# How to choose a film and electrodes from a pair of contour maps

A contour map becomes a design tool once each requirement is turned into a side of a line. The task here is a capacitor that holds at least 100 fF/µm² at zero bias and loses no more than 10% of its capacitance at 1 V.

The maps come from a series model of a strontium-titanate-like film between two identical metals. The film has a fixed permittivity $\epsilon=300$ and a cubic nonlinearity; the electrodes respond linearly. Each electrode acts as a vacuum gap of thickness $\ell$, its effective screening length, so the zero-bias capacitance depends on $d/\epsilon+2\ell$, where $d$ is the film thickness.

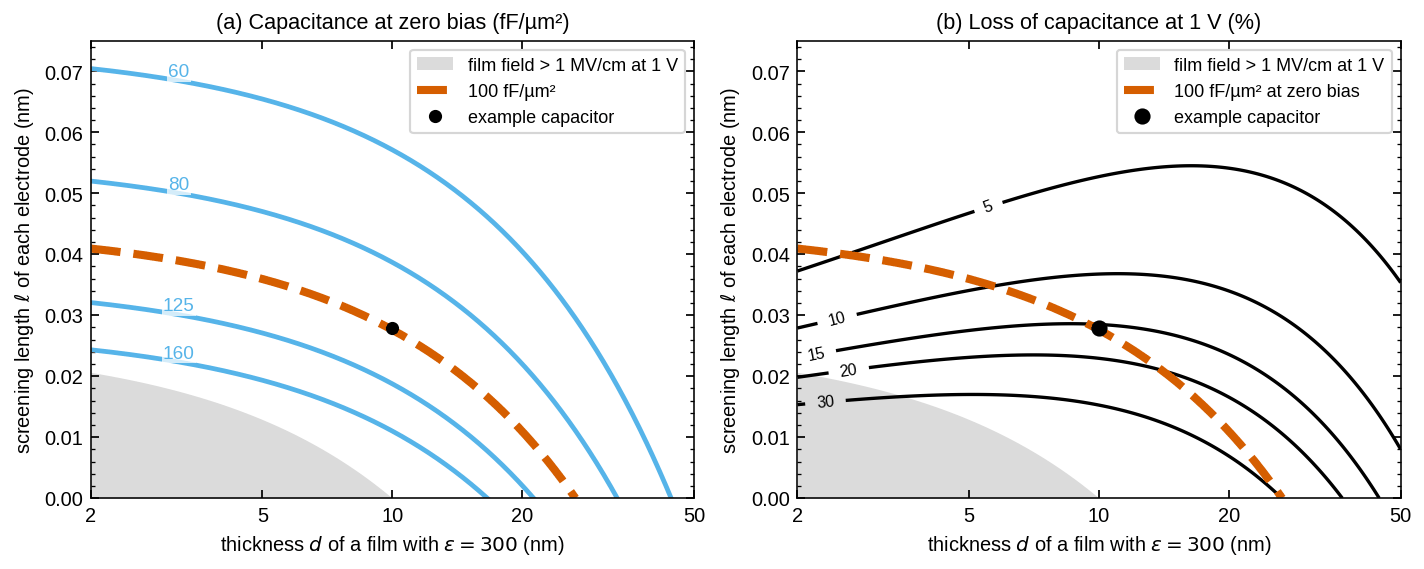

## 1. Find the permitted side of each line

In panel (a), capacitance rises towards the lower left. The first requirement therefore permits everything on or below the orange dashed line.

Panel (b) repeats that line over the loss contours. Loss falls towards the top of the map, so the second requirement permits everything on or above the contour marked 10. The two permitted regions overlap in a narrow wedge at the left. Drop a vertical line from its tip to the thickness axis: this is the thickest film that can do the job. The black example capacitor lies to the right of that limit.

The wedge also stays clear of the grey area, where the film field at 1 V would exceed 1 MV/cm, a rough breakdown value.

## 2. Walk along the line you want to keep

Follow the dashed line in panel (b) from lower right to upper left. The capacitance stays fixed, the film gets thinner and the electrodes screen less well. Yet the loss falls from about 30% to below 5%.

The reason is a trade between two series elements. At fixed capacitance, 1 V puts nearly the same charge on the plates. The nonlinear part of the voltage is then proportional to film thickness, while the electrodes add a voltage that is linear in charge. Replacing film by electrode gap makes the whole stack more linear.

You can test this on the map. Read the thicknesses where the dashed line crosses the 5 and 10 contours. Their ratio is a little over two, close to the proportionality expected for small losses.

## 3. Walk horizontally if the electrodes are already chosen

Changing only the thickness means moving at constant $\ell$. Start at the black dot, at $\ell\approx0.028$ nm, and look for the 10% contour in both directions.

- **To the left**, you reach it only at the edge of the map, at 2 nm.
- **To the right**, you reach it near 30 nm. Take that position back to panel (a) and read what is left of the capacitance: the first requirement has failed.

The arch shape of the contours explains why there are two answers. In a thin film the electrodes take most of the voltage; in a thick one the field is weak. For a given $\ell$, the loss is largest at $d=\epsilon\ell$, so each arch has its summit there. Check it on the 10% contour, which peaks at $\ell\approx0.037$ nm and $d\approx11$ nm. At a summit, the film's zero-bias share of the voltage is

$$\frac{d/\epsilon}{d/\epsilon+2\ell}=\frac{\ell}{3\ell}=\frac13 .$$

## 4. Pick a point with room around it

The tip of the wedge meets both limits with no margin. A film of 4 nm with $\ell=0.035$ nm lies inside it. Its capacitance is

$$c=\frac{\epsilon_0}{d/\epsilon+2\ell}
=\frac{8.854\ \text{fF/µm²}\cdot\text{nm}}{(0.0133+0.0700)\ \text{nm}}
\approx106\ \text{fF/µm²},$$

and panel (b) places its loss between 5 and 10%.

For the electrode material, use the Thomas–Fermi scaling $\ell\propto1/\sqrt{N\epsilon_b}$, with $N$ the density of states at the Fermi level and $\epsilon_b$ the permittivity of the metal's bound charges. Going from 0.028 to 0.035 nm requires $N\epsilon_b$ to fall by a factor of $(0.035/0.028)^2\approx1.6$.

Now measure the height of the wedge at 4 nm: about 0.005 nm. The position of the electronic edge at a real interface can shift $\ell$ by some 0.04 nm, so a bulk electrode property can suggest a candidate but cannot certify it. Make a thickness series with the chosen electrodes and plot $\epsilon_0/c$ against $d$. A slope of 1/300 confirms the permittivity behind the maps. The intercept is the series term of both interfaces together, whether from screening, pinned polarization or a damaged layer. Half of it is the effective $\ell$ that places your capacitor in panel (a). Panel (b) also assumes that this term is linear in charge, so measure the loss at 1 V directly, and check leakage, which the maps do not include.